# Dipole and quadrupole moments of rigid three- and four-site water models

A rigid water model replaces the molecule by point charges at fixed positions. This tutorial derives the dipole moment $\mu$ and the quadrupole measure $Q_T$ of such a model, shows that $Q_T$ is independent of the origin, and finds how the position of the negative charge sets the ratio $Q_T/\mu$.

## Premises and conventions

1. **Electrostatics.** One molecule sits in vacuum. Its charges are points, their values are fixed (there is no polarization), and their potentials add by Coulomb's law in SI units.
2. **Geometry.** Both O–H bonds have the fixed length $r$ and enclose the fixed angle $\theta$, with $0<\theta<\pi$.
3. **Charges.** Each hydrogen carries $q_H>0$. The balancing charge $-2q_H$ sits at a site M on the bisector of the bond angle, a distance $d_{OM}$ from the oxygen toward the hydrogens, with $0\le d_{OM}<r\cos(\theta/2)$. In a **three-site** model $d_{OM}=0$, so the negative charge is on the oxygen. In a **four-site** model $d_{OM}>0$ and the oxygen is uncharged.
4. **Axes.** The origin is at the oxygen until stated otherwise. The $z$ axis runs along the bisector toward the hydrogens, $x$ is parallel to the H–H line, and $y$ is normal to the molecular plane.

With the abbreviations

$$
b=r\sin\frac{\theta}{2},\qquad h=r\cos\frac{\theta}{2},\qquad d=d_{OM},
$$

both kinds of model are described by one table of charges $q_i$ and positions $\mathbf s_i$.

| Site | Charge | $x$ | $y$ | $z$ |
|---|---|---|---|---|
| H1 | $q_H$ | $b$ | $0$ | $h$ |
| H2 | $q_H$ | $-b$ | $0$ | $h$ |
| M | $-2q_H$ | $0$ | $0$ | $d$ |

## Step 1: Define the moments through the potential

At the point $R\mathbf n$, where $\mathbf n$ is a unit vector, the potential is

$$
V=\frac{1}{4\pi\varepsilon_0}\sum_i\frac{q_i}{|R\mathbf n-\mathbf s_i|}. \tag{1}
$$

Let $R$ exceed every site distance $s_i=|\mathbf s_i|$, and let $\gamma_i$ be the angle between $\mathbf n$ and $\mathbf s_i$. The generating function of the Legendre polynomials $P_k$ then gives the convergent series

$$
\frac{1}{|R\mathbf n-\mathbf s_i|}=\sum_{k=0}^{\infty}\frac{s_i^k}{R^{k+1}}P_k(\cos\gamma_i).
$$

Since $P_0(u)=1$, $P_1(u)=u$ and $P_2(u)=(3u^2-1)/2$, the first three terms are

$$
\frac1R+\frac{\mathbf n\cdot\mathbf s_i}{R^2}+\frac{3(\mathbf n\cdot\mathbf s_i)^2-s_i^2}{2R^3}.
$$

Multiply by $q_i$ and sum over the sites. The first term drops out because the molecule is neutral. The other two define the dipole vector and the quadrupole tensor,

$$
\boldsymbol\mu=\sum_i q_i\mathbf s_i,\qquad
Q_{\alpha\beta}=\frac12\sum_i q_i\left(3s_{i\alpha}s_{i\beta}-s_i^2\delta_{\alpha\beta}\right). \tag{2}
$$

Here $\alpha$ and $\beta$ run over $x,y,z$, and $\delta_{\alpha\beta}$ is the Kronecker delta. The factor $1/2$ is part of the convention used throughout. The tensor is traceless, because the diagonal entries of each bracket add to $3s_i^2-3s_i^2=0$. The potential becomes

$$
V=\frac{1}{4\pi\varepsilon_0}\left[\frac{\boldsymbol\mu\cdot\mathbf n}{R^2}+\frac{1}{R^3}\sum_{\alpha,\beta}Q_{\alpha\beta}n_\alpha n_\beta\right]+\Delta V. \tag{3}
$$

The remainder $\Delta V$ collects the terms with $k\ge3$. Using $|P_k(\cos\gamma_i)|\le1$ and summing the resulting geometric series bounds it:

$$
|\Delta V|\le\frac{1}{4\pi\varepsilon_0}\sum_i\frac{|q_i|\,s_i^3}{R^3(R-s_i)}. \tag{4}
$$

## Step 2: Evaluate the dipole

The $x$ contributions of the two hydrogens cancel, and every site has $y=0$. The dipole therefore lies along $z$, with the component $2q_Hh-2q_Hd$:

$$
\boxed{\mu=2q_H(h-d)=2q_H\left[r\cos\frac{\theta}{2}-d_{OM}\right]} \tag{5}
$$

Premise 3 makes $\mu$ positive. The vector points from the negative site toward the midpoint of the hydrogens.

## Step 3: Evaluate the quadrupole about the oxygen

Introduce the second moments $S_{\alpha\beta}=\sum_i q_is_{i\alpha}s_{i\beta}$, in terms of which the definition (2) reads

$$
Q_{\alpha\beta}=\tfrac32S_{\alpha\beta}-\tfrac12\,\delta_{\alpha\beta}\operatorname{tr}S. \tag{6}
$$

Every component of $S$ with an index $y$ vanishes, and $S_{xz}=q_Hbh-q_Hbh=0$. The remaining components are

$$
S_{xx}=2q_Hb^2,\qquad S_{zz}=2q_H(h^2-d^2).
$$

Inserting them into (6) gives a diagonal tensor:

$$
\begin{aligned}
Q_{xx}&=q_H\left[2b^2-(h^2-d^2)\right],\\
Q_{yy}&=q_H\left[-b^2-(h^2-d^2)\right],\\
Q_{zz}&=q_H\left[-b^2+2(h^2-d^2)\right].
\end{aligned} \tag{7}
$$

The position of M enters $Q_{xx}$ and $Q_{yy}$ through the same term, so it cancels from their difference, $3q_Hb^2$. Half of that difference defines $Q_T$:

$$
\boxed{Q_T=\frac{Q_{xx}-Q_{yy}}{2}=\frac32q_Hb^2=\frac32\,q_Hr^2\sin^2\frac{\theta}{2}} \tag{8}
$$

Equivalently, $Q_T=\tfrac34\sum_i q_i(x_i^2-y_i^2)$, to which a charge on the $z$ axis contributes nothing. At equal $q_H$, $r$ and $\theta$, three- and four-site models thus have the same $Q_T$.

## Step 4: Move the origin

Move the origin to an arbitrary point $\mathbf a$, keeping the directions of the axes. Each position becomes $\mathbf s_i-\mathbf a$, and primes will mark the new moments. Neutrality leaves the dipole unchanged:

$$
\boldsymbol\mu'=\boldsymbol\mu-\mathbf a\sum_iq_i=\boldsymbol\mu.
$$

In the second moments, the term $a_\alpha a_\beta\sum_iq_i$ vanishes for the same reason, leaving

$$
S'_{\alpha\beta}=S_{\alpha\beta}-a_\alpha\mu_\beta-a_\beta\mu_\alpha,\qquad
\operatorname{tr}S'=\operatorname{tr}S-2\,\mathbf a\cdot\boldsymbol\mu.
$$

Equation (6) then gives

$$
Q'_{\alpha\beta}=Q_{\alpha\beta}-\tfrac32\left(a_\alpha\mu_\beta+a_\beta\mu_\alpha\right)+(\mathbf a\cdot\boldsymbol\mu)\,\delta_{\alpha\beta}. \tag{9}
$$

With the dipole along $z$, the components are

$$
\begin{aligned}
Q'_{xx}&=Q_{xx}+a_z\mu, & Q'_{xy}&=0,\\
Q'_{yy}&=Q_{yy}+a_z\mu, & Q'_{xz}&=-\tfrac32a_x\mu,\\
Q'_{zz}&=Q_{zz}-2a_z\mu, & Q'_{yz}&=-\tfrac32a_y\mu.
\end{aligned} \tag{10}
$$

Each diagonal component depends on the origin, but $Q_{xx}$ and $Q_{yy}$ change by the same amount. Hence **$Q_T'=Q_T$ for every shift of the origin**, provided the axes keep the directions of premise 4.

## Step 5: Reduce the tensor to one number

Because $\mu>0$, equation (10) allows $Q'_{zz}$ to be set to zero. The off-diagonal components stay zero if the new origin remains on the bisector. Both conditions are met at $\mathbf a=(0,0,z_0)$ with

$$
z_0=\frac{Q_{zz}}{2\mu}=\frac{h+d}{2}-\frac{b^2}{4(h-d)}. \tag{11}
$$

At this origin the zero trace requires $Q'_{xx}+Q'_{yy}=0$, while Step 4 requires $Q'_{xx}-Q'_{yy}=2Q_T$. The tensor is therefore diagonal with the entries $(Q_T,\,-Q_T,\,0)$.

Measure $R$ and the site distances from this origin, and write $\mathbf n=(\sin\chi\cos\varphi,\ \sin\chi\sin\varphi,\ \cos\chi)$ with polar angle $\chi$ and azimuth $\varphi$. The double sum in (3) becomes $Q_T(n_x^2-n_y^2)$, so

$$
V=\frac{1}{4\pi\varepsilon_0}\left[\frac{\mu\cos\chi}{R^2}+\frac{Q_T\sin^2\chi\,\cos2\varphi}{R^3}\right]+\Delta V. \tag{12}
$$

The two numbers $\mu$ and $Q_T$ thus fix the potential about this origin through order $R^{-3}$. Both angular factors have a maximum of 1. At a given distance, the peak of the quadrupole term divided by the peak of the dipole term is therefore $L/R$, where $L=Q_T/\mu$ is a length.

## Step 6: Move the M site

Dividing (8) by (5) removes the charge:

$$
\boxed{L=\frac{Q_T}{\mu}=\frac{3b^2}{4(h-d)}=\frac{3r^2\sin^2(\theta/2)}{4\left[r\cos(\theta/2)-d_{OM}\right]}} \tag{13}
$$

In a three-site model the ratio is $3b^2/(4h)$. It is set by the bond length and angle, and rescaling the charges cannot change it. In a four-site model with the same $r$ and $\theta$,

$$
\frac{L(d)}{L(0)}=\frac{h}{h-d},\qquad \frac{\partial L}{\partial d}=\frac{3b^2}{4(h-d)^2}>0. \tag{14}
$$

**Moving M toward the hydrogens raises $Q_T/\mu$.** At fixed $q_H$, the dipole falls by the factor $(h-d)/h$ and $Q_T$ stays the same. If instead $q_H$ is multiplied by $h/(h-d)$ to keep the dipole fixed, $Q_T$ rises by that same factor.

Equations (8) and (13) can also be solved for the parameters that produce chosen positive values of $\mu$ and $Q_T$:

$$
q_H=\frac{2Q_T}{3b^2},\qquad d=h-\frac{3b^2\mu}{4Q_T}. \tag{15}
$$

This solution satisfies premise 3 when $Q_T/\mu\ge3b^2/(4h)$. Within that range, the fourth site allows the two moments to be set independently at a fixed bond length and angle.

The moment formulas hold under premises 1 to 4. The expansion (12) and the bound (4) also require $R$ to exceed the distance of every charge from the origin used.

## Numerical illustration: the SPC model

Take the three-site simple point charge (SPC) model with the assumed parameters $q_H/e$ = 0.41, where $e$ is the elementary charge, $r$ = 0.1 nm, and the tetrahedral angle $\cos\theta=-1/3$, or $\theta$ = 109.47°. All results below are properties of this model. Dipoles are given in debye, with 1 D = 3.336 × 10⁻³⁰ C m.

The half-angle formulas give $\cos^2(\theta/2)=1/3$ and $\sin^2(\theta/2)=2/3$, so $h$ = 0.0577 nm and $b$ = 0.0816 nm. With $d=0$, equations (5), (8), (11) and (13) reduce to

$$
\mu=\frac{2q_Hr}{\sqrt3},\qquad Q_T=q_Hr^2,\qquad z_0=0,\qquad L=\frac{\sqrt3}{2}\,r.
$$

Since $z_0=0$, equation (12) applies with the origin at the oxygen. At $R$ = 1 nm, its two terms compare with the direct Coulomb sum as follows.

| Direction | Nonzero term in (12) | Value of that term (mV) | Direct sum (1) (mV) |
|---|---|---|---|
| $+z$, along the bisector | dipole | 68.17 | 67.67 |
| $x$, parallel to H–H | quadrupole | 5.90 | 5.88 |
| $y$, normal to the plane | quadrupole | -5.90 | -5.86 |

All three differences lie within the bound (4), which is 1.31 mV here.

Now keep the SPC geometry and move the negative charge to an assumed $d_{OM}$ = 0.015 nm, first at fixed charge and then at fixed dipole.

| Model | $q_H/e$ | $\mu$ (D) | $Q_T$ (D nm) | $Q_T/\mu$ (nm) |
|---|---|---|---|---|
| SPC | 0.41 | 2.27 | 0.197 | 0.0866 |
| M moved, charge fixed | 0.41 | 1.68 | 0.197 | 0.117 |
| M moved, dipole fixed | 0.554 | 2.27 | 0.266 | 0.117 |

The SPC model has a dipole of 2.27 D and a $Q_T$ of 0.197 D nm. Moving its negative charge by 0.015 nm multiplies $Q_T/\mu$ by $h/(h-d)$ = 1.35 in both cases.

How fast does $Q_T/\mu$ grow as M moves farther toward the hydrogens? The plot shows $\mu$, $Q_T$ and their ratio against $d_{OM}$, each divided by its SPC value, at fixed $q_H/e$ = 0.41, $r$ = 0.1 nm and $\theta$ = 109.47°. The dipole falls linearly while $Q_T$ stays constant, so the ratio rises ever more steeply and reaches twice its SPC value at $d_{OM}=h/2$ = 0.0289 nm.

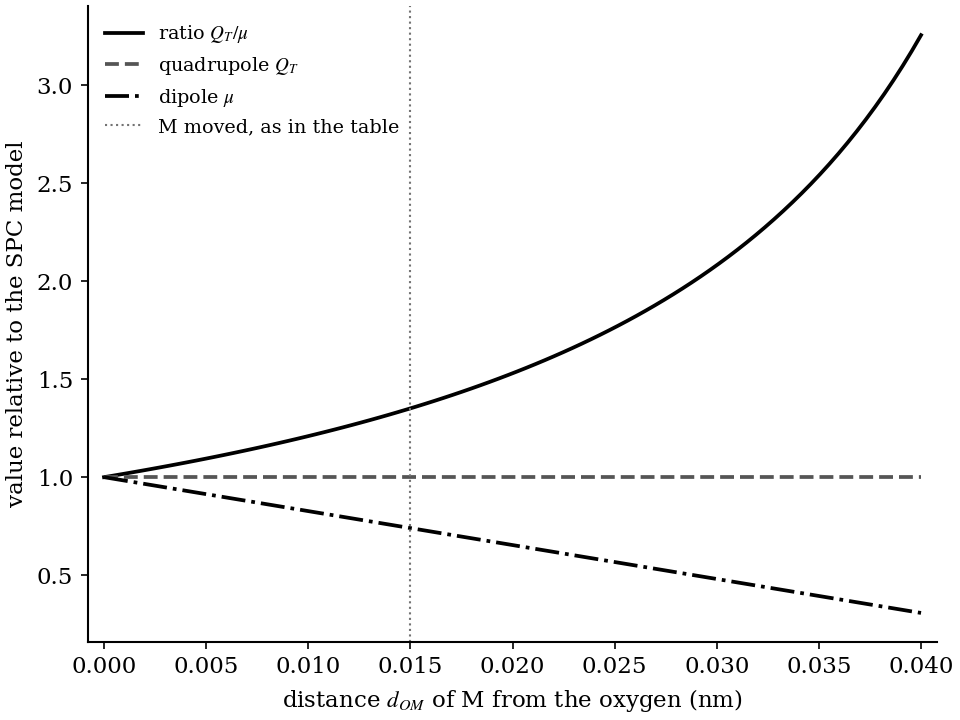

